# Interleaving degree and cluster statistics of an SRAM block from its upset log

## Problem

**Array and code.** The cells of an SRAM are the points $(x,y)$ of the unbounded square lattice $\mathbb Z^2$. The distance between two cells is $|\Delta x|+|\Delta y|$, and cells at distance 1, which share an edge, are neighbours. A *cluster* is a finite set of cells in which any two are joined by a chain of neighbours belonging to the set. Its size $s$ is its number of cells.

An *interleaving of degree* $m$ is a colouring of the cells with $m$ colours, the cells of one colour forming one word. Each word carries a single-error-correcting code, and a word with two or more flipped cells counts as uncorrectable. A colouring is *$t$-interleaved* if the cells of every cluster of size at most $t$ have distinct colours. A *lattice colouring* is one whose colour classes are the cosets of a sublattice of $\mathbb Z^2$.

**Model of the test.** An SRAM block is designed for clusters of $t=2$ cells, so it is 2-interleaved, but its degree $m$ is not disclosed. The block is written, irradiated for a fixed interval and read. This cycle is repeated $K$ times under the following assumed model.

1. The number of upset events in one interval is Poisson distributed with unknown mean $\lambda$. Events are independent of one another, and so are intervals.
2. Each event flips one cluster. Its size follows the geometric law $p_s=(1-q)q^{s-1}$, $s=1,2,\dots$, with unknown $q$ between 0 and 1. Nothing is assumed about the shapes.
3. A one-cell event falls into each of the $m$ words with probability $1/m$.
4. The block is treated as the unbounded array: no cluster is cut by a boundary, and different events flip different cells.

**Data.** The log sorts $K=$ 100000 reads into five classes. The counts are made for this exercise.

| Outcome of a read | Symbol | Count |
|---|---|---|
| no flipped cell | $N_0$ | 81790 |
| one flipped cell | $N_1$ | 13172 |
| two flipped cells in different words | $N_{\mathrm D}$ | 3121 |
| two flipped cells in the same word | $N_{\mathrm S}$ | 547 |
| three or more flipped cells | $N_3$ | 1370 |

**Tasks.**

(a) Find the least degree $M(t)$ of a $t$-interleaved colouring, and show that a lattice colouring attains it.

(b) Derive the probabilities of the five outcomes and infer $\lambda$, $q$ and $m$.

(c) Derive how the counting errors carry through to these estimates.

(d) Identify the colouring of the block and test the size law.

(e) A new lattice colouring is to leave at most a fraction $\varepsilon=$ 0.001 of isolated events uncorrectable, whatever their shapes. Find its least degree and the margin by which the data fix that degree.

(f) Find the errors caused by ignoring coincident events and by a violation of the design premise. Find the exposure that minimises the error of the estimate $\hat m$ of part (b) at fixed $K$.

## Solution

### (a) The least degree

**Reduction to a distance condition.** Two cells at distance $d$ are joined by a shortest path of $d+1$ cells, and this path is a cluster. Conversely, two cells of a cluster of size $s$ are joined within it by a path of at most $s-1$ steps, so their distance is at most $s-1$. Two cells therefore belong to a common cluster of size at most $t$ if and only if their distance is at most $t-1$. A colouring is thus $t$-interleaved if and only if any two distinct cells of equal colour are at distance at least $t$.

Introduce the coordinates $\xi=x+y$ and $\eta=x-y$. They map the cells one-to-one onto the pairs of integers of equal parity, and the distance becomes

$$|\Delta x|+|\Delta y|=\max\bigl(|\Delta\xi|,|\Delta\eta|\bigr).$$

Put $A=\lceil t/2\rceil$, $B=\lfloor t/2\rfloor$ and $\delta=A-B$. Then $A+B=t$, and $\delta$ is 0 for even $t$ and 1 for odd $t$.

**Lower bound.** Take the cells with $0\le\xi\le t-1$ and $0\le\eta\le t-1$. Any two of them are at distance at most $t-1$, so they all need different colours. The integers from 0 to $t-1$ comprise $A$ even and $B$ odd values. The set therefore holds $A^2$ cells with both coordinates even and $B^2$ cells with both odd, and every $t$-interleaved colouring has

$$m\ge A^2+B^2=\frac{t^2+\delta^2}{2}.$$

**Construction.** Colour the cells by the cosets of the sublattice spanned by $(A,B)$ and $(-B,A)$. The number of cosets is the modulus of the determinant of these vectors, $A^2+B^2$. Two cells of equal colour differ by $i(A,B)+j(-B,A)$ with integers $i$ and $j$, for which

$$\Delta\xi=it+j\delta,\qquad \Delta\eta=i\delta-jt,$$

$$\Delta\xi^2+\Delta\eta^2=(i^2+j^2)(t^2+\delta^2).$$

If $i^2+j^2=1$, the larger of $|\Delta\xi|$ and $|\Delta\eta|$ equals $t$. If $i^2+j^2\ge2$, the sum of their squares is at least $2t^2$, so the larger is at least $t$. The least distance between cells of equal colour is therefore $t$, and the colouring is $t$-interleaved. It meets the lower bound, so

$$\boxed{M(t)=\begin{cases}t^2/2, & t\ \text{even},\\ (t^2+1)/2, & t\ \text{odd}.\end{cases}}\tag{1}$$

For odd $t$ the colour can be written as $(x+ty)\bmod M(t)$. Indeed, with $A=B+1$ and $t=2B+1$, the form $x+ty$ takes the value $M(t)$ on both spanning vectors. The cells of colour zero then form a lattice that contains the constructed one and has the same number of cosets, so the two coincide.

Equation (1) gives $M(2)=2$ and $M(3)=5$. The design premise thus requires $m\ge2$, and the value of $m$ has to come from the data.

### (b) Outcome probabilities and their inversion

Let $u=\lambda p_1=\lambda(1-q)$ be the mean number of one-cell events in an interval. The mean number of two-cell events is $\lambda p_2=uq$. By the splitting theorem for Poisson variables, which applies because the events are independent, the numbers of events of different sizes are independent Poisson variables.

A read shows no flipped cell if no event occurred. It shows one flipped cell if there was a single one-cell event and no other event. Hence

$$P_0=e^{-\lambda},\qquad P_1=u\,e^{-\lambda}.\tag{2}$$

Two flipped cells arise in two ways. A single two-cell event has probability $uq\,e^{-\lambda}$, and it puts its cells into different words because the block is 2-interleaved. A pair of one-cell events has probability $\tfrac12u^2e^{-\lambda}$. By premise 3 such a pair shares a word with probability $m\cdot m^{-2}=1/m$. Therefore

$$P_{\mathrm D}=\left[uq+\frac{u^2}{2}\left(1-\frac1m\right)\right]e^{-\lambda},\qquad P_{\mathrm S}=\frac{u^2}{2m}\,e^{-\lambda}.\tag{3}$$

The last class takes the remainder, $P_3=1-P_0-P_1-P_{\mathrm D}-P_{\mathrm S}$.

Equations (2) and (3) can be solved in sequence: $P_0$ fixes $\lambda$, the ratio $P_1/P_0$ fixes $u$ and with it $q$, and $P_{\mathrm S}/P_0$ fixes $m$. Replacing each probability by its observed frequency $N_i/K$ gives the estimates, marked by hats:

$$\hat\lambda=\ln\frac{K}{N_0},\qquad \hat u=\frac{N_1}{N_0},\qquad \hat q=1-\frac{\hat u}{\hat\lambda},\qquad \hat m=\frac{N_1^2}{2N_0N_{\mathrm S}}.\tag{4}$$

The expressions for $P_0$, $P_1$ and $P_{\mathrm S}$ hold for any size law if $u$ is read as $\lambda p_1$. The estimate $\hat m$ is therefore independent of the geometric law, and $\hat q$ estimates the fraction $1-p_1$ of multi-cell events under any size law.

The data give

$$\hat\lambda=0.2010,\qquad \hat u=0.1610,\qquad \hat q=0.1988,\qquad \hat m=1.939.$$

### (c) Propagation of the counting errors

All errors below are standard deviations to first order in the fluctuations of the counts, with expected counts replaced by observed ones. The $K$ reads are independent and each falls into one class. The counts are therefore multinomial, with

$$\operatorname{Cov}(N_i,N_j)=K\left(P_i\,\delta_{ij}-P_iP_j\right),$$

where $\delta_{ij}$ is the Kronecker symbol.

For a function $f$ of the counts, define the sensitivities $g_i=N_i\,\partial f/\partial N_i$ at fixed $K$. Small changes of the counts then change $f$ by $\sum_i g_i\,\Delta N_i/N_i$. Squaring this sum, averaging with the covariance above and setting $KP_i=N_i$ gives

$$\sigma_f^2=\sum_i\frac{g_i^2}{N_i}-\frac1K\Bigl(\sum_i g_i\Bigr)^2.\tag{5}$$

The sensitivities follow by differentiating (4). For $\hat q$ it is convenient to use $\ln(1-\hat q)=\ln N_1-\ln N_0-\ln\hat\lambda$, in which $N_0$ enters both directly and through $\hat\lambda$.

| $f$ | $g_0$ | $g_1$ | $g_{\mathrm S}$ | $\sum_i g_i$ |
|---|---|---|---|---|
| $\hat\lambda$ | $-1$ | $0$ | $0$ | $-1$ |
| $\ln(1-\hat q)$ | $1/\hat\lambda-1$ | $1$ | $0$ | $1/\hat\lambda$ |
| $\ln\hat m$ | $-1$ | $2$ | $-1$ | $0$ |

Inserting the three rows into (5) yields

$$\sigma_\lambda^2=\frac1{N_0}-\frac1K,$$

$$\sigma_q^2=(1-\hat q)^2\left[\frac1{N_1}+\frac{(1-\hat\lambda)^2}{\hat\lambda^2N_0}-\frac1{\hat\lambda^2K}\right],\tag{6}$$

$$\sigma_{\ln m}^2=\frac1{N_0}+\frac4{N_1}+\frac1{N_{\mathrm S}}.\tag{7}$$

With $\sigma_m=\hat m\,\sigma_{\ln m}$, the results are

$$\boxed{\hat\lambda=0.2010\pm0.0015,\qquad \hat q=0.1988\pm0.0037,\qquad \hat m=1.94\pm0.09.}$$

The relative error of $\hat m$ is 4.6 %. The term $1/N_{\mathrm S}$ supplies 85 % of the variance in (7), so the same-word pairs dominate this error.

### (d) The colouring and a test of the size law

**Degree.** The degree is an integer, and (1) excludes $m=1$. Measure the distance of a candidate $m$ from the estimate by $z=|\ln(\hat m/m)|/\sigma_{\ln m}$.

| Candidate $m$ | $N_{\mathrm S}$ implied by $N_1^2/(2mN_0)$ | $z$ |
|---|---|---|
| 2 | 530 | 0.7 |
| 3 | 354 | 9.4 |
| 5 | 212 | 20.5 |

The candidate $m=2$ lies within one standard deviation. The candidate $m=3$ lies more than nine away, and $z$ grows with $m$ beyond it. The data select $m=2=M(2)$: the block has the least degree that its design allows.

**Colouring.** With two colours and different colours on all neighbours, the colour alternates along every row and column. The colour of one cell then fixes all the others. Up to an exchange of the two words, the colouring is the checkerboard $(x+y)\bmod2$, which is the lattice colouring of part (a) with $A=B=1$.

Any cluster of three or more cells puts at least two cells into one of the two words. An isolated event in this block is therefore uncorrectable if and only if $s\ge3$. The geometric law has the tail

$$\Pr(s>d)=\sum_{s=d+1}^{\infty}(1-q)q^{s-1}=q^{d}.\tag{8}$$

The uncorrectable fraction is thus $\hat q^2$, with error $2\hat q\sigma_q$, which amounts to $(3.95\pm0.15)$ % of isolated events.

**Size law.** The count $N_{\mathrm D}$ does not enter (4), so it provides a test. Adding the two probabilities in (3) removes $m$ and gives

$$\frac{P_{\mathrm D}+P_{\mathrm S}}{P_1}=q+\frac u2.$$

For a general size law, $p_2/p_1$ stands here in place of $q$. With $N_2=N_{\mathrm D}+N_{\mathrm S}$ and $r=N_2/N_1$, the ratio $p_2/p_1$ is estimated by

$$\tilde q=r-\frac{\hat u}{2}=0.1979.\tag{9}$$

The geometric law requires $p_2/p_1=1-p_1$, so the difference $D=\tilde q-\hat q$ should vanish within its error. The two estimates share $N_0$ and $N_1$, and (5) must be applied to $D$ itself. Treating the two-cell reads as one class, the sensitivities are

$$g_0=\frac{\hat u}{2}+\frac{(1-\hat q)(1-\hat\lambda)}{\hat\lambda},\qquad g_1=1-\hat q-r-\frac{\hat u}{2},\qquad g_2=r,$$

and their sum is $(1-\hat q)/\hat\lambda$. Equation (5) gives

$$D=-0.0009\pm0.0027.$$

The difference is smaller than its error, so the data agree with the geometric law. This test concerns $p_1$ and $p_2$. The distribution of the remaining probability over the larger sizes stays a premise of the model.

### (e) The least degree for the new design

Consider a lattice colouring in which the least distance between cells of equal colour is $d$. By part (a), every cluster with $s\le d$ is corrected.

For each $s\ge d+1$ there is a shape that is not corrected. To build it, join two cells that differ by a shortest lattice vector with a path of $d+1$ cells, and add neighbours until the size is $s$. A translation preserves the difference between the two end cells, so this shape is uncorrectable wherever it lands.

The largest uncorrectable fraction over all distributions of shapes is therefore $\Pr(s>d)$, which is $q^d$ by (8). The requirement $q^d\le\varepsilon$ is equivalent to

$$d\ge\tau,\qquad \tau=\frac{\ln\varepsilon}{\ln q}.$$

The least admissible distance is $t^*=\lceil\tau\rceil$. A colouring with least distance $d$ is $d$-interleaved, and $M$ increases with its argument, so the degree is at least $M(t^*)$. The lattice of part (a) attains this value.

| $t$ | Spanning vectors | $M(t)$ | Worst-case fraction $\hat q^{\,t}$ |
|---|---|---|---|
| 2 | $(1,1),\ (-1,1)$ | 2 | 0.040 |
| 3 | $(2,1),\ (-1,2)$ | 5 | 0.0079 |
| 4 | $(2,2),\ (-2,2)$ | 8 | 0.0016 |
| 5 | $(3,2),\ (-2,3)$ | 13 | 3.1 × 10⁻⁴ |
| 6 | $(3,3),\ (-3,3)$ | 18 | 6.2 × 10⁻⁵ |

Differentiating $\tau$ with respect to $q$ carries the error (6) forward:

$$\sigma_\tau=\frac{\tau\,\sigma_q}{\hat q\,|\ln\hat q|},\qquad \tau=4.28\pm0.05.$$

Hence

$$\boxed{t^*=5,\qquad M(t^*)=13,}$$

and the colouring $(x+5y)\bmod13$ meets the requirement in the model. Its worst-case fraction $\hat q^5$ has the relative error $5\sigma_q/\hat q$, which is 9.4 %.

The degree is a step function of $q$, so its uncertainty is expressed by the distance to the nearest steps. The value $t^*=5$ holds when $q^5\le\varepsilon<q^4$, that is, for

$$\varepsilon^{1/4}<q\le\varepsilon^{1/5},\qquad\text{or}\qquad 0.1778<q\le0.2512.$$

The estimate lies 5.6 standard deviations above the lower limit, at which the degree would drop to 8. It lies 14.1 standard deviations below the upper limit, beyond which the degree would rise to 18.

### (f) Systematic errors and choice of exposure

**Ignoring coincidences.** If every read with two flipped cells were taken for one two-cell event, $q$ would be estimated by $r=0.278$. By (9), this value is too large by $\hat u/2=0.081$. The bias is set by the exposure per interval and does not decrease with $K$. It would give $\tau=5.40$, hence $t^*=6$ and 18 interleaved words in place of 13.

**Violating the design premise.** Suppose that a fraction $\phi$ of the two-cell events fell into a single word. Then $\phi\,uq\,e^{-\lambda}$ would move from $P_{\mathrm D}$ to $P_{\mathrm S}$. The probabilities $P_0$, $P_1$ and $P_{\mathrm D}+P_{\mathrm S}$ would stay the same, and so would $\hat\lambda$, $\hat q$, $D$ and the answer to (e). At the expected counts, the estimate of the degree would obey

$$\frac1{\hat m}=\frac1m+\frac{2\phi q}{u}.$$

It would therefore underestimate $m$. A block with $m=3$ and $\phi=0.074$ would reproduce the observed $\hat m$. The identification of the checkerboard thus rests on the premise that the block is 2-interleaved, which sets $\phi=0$.

**Best exposure for the estimate $\hat m$ of (4).** Changing the length of the interval changes $\lambda$ at fixed $q$. Inserting the expected counts from (2) and (3) into (7) gives

$$\sigma_{\ln m}^2=\frac{e^{\lambda}}{K}\left(1+\frac4u+\frac{2m}{u^2}\right).$$

For $m=2$ the bracket is a square, and with $u=p_1\lambda$,

$$\sigma_{\ln m}=\frac{e^{\lambda/2}}{\sqrt K}\left(1+\frac{2}{p_1\lambda}\right),\qquad \frac{d\ln\sigma_{\ln m}}{d\lambda}=\frac12-\frac{2}{\lambda\,(p_1\lambda+2)}.$$

The derivative increases with $\lambda$ from negative to positive values, so its zero is the minimum. The zero satisfies $p_1\lambda^2+2\lambda-4=0$, whose positive root is

$$\lambda_{\mathrm{opt}}=\frac{\sqrt{1+4p_1}-1}{p_1}.$$

With $p_1=1-\hat q$ this gives $\lambda_{\mathrm{opt}}=1.31$, which is 6.5 times the exposure of the logged test. Under premises 1 to 4, the same number of reads at that exposure would lower the relative error of $\hat m$ from 4.6 % to 1.8 %.

The plot below shows $\sigma_{\ln m}$ against $\lambda$ for $m=2$, $p_1=$ 0.801 and $K=$ 100000, together with the three contributions that add in quadrature in (7). The logged test lies on the steep branch at short exposure, where the scarcity of same-word pairs dominates the error. Beyond the broad minimum at $\lambda_{\mathrm{opt}}=$ 1.31 the error rises again, because a growing share of the reads has three or more flipped cells and does not enter $\hat m$.

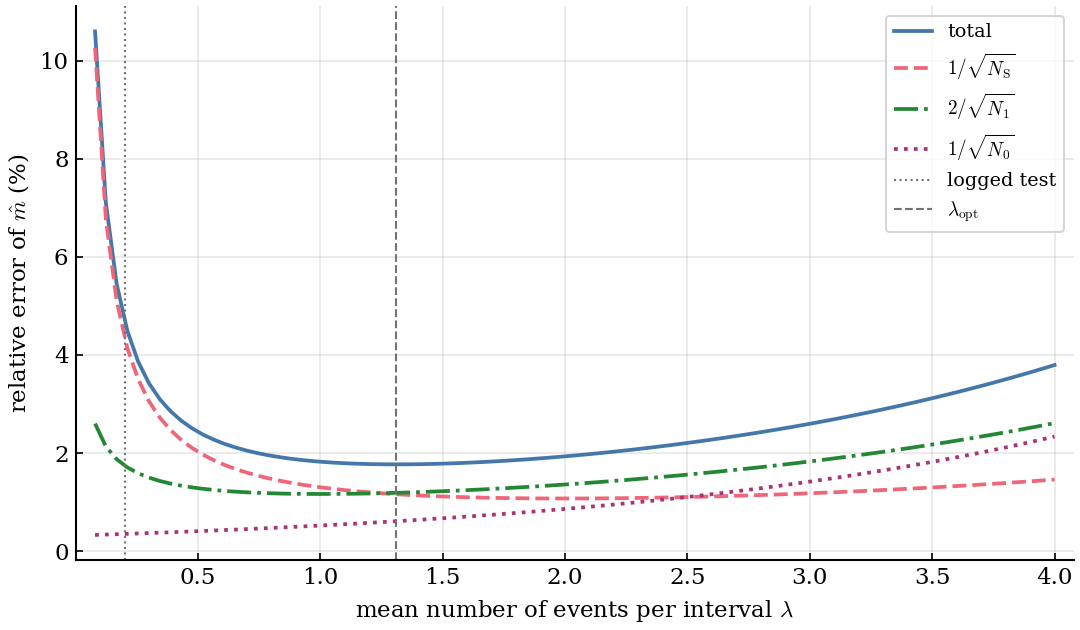

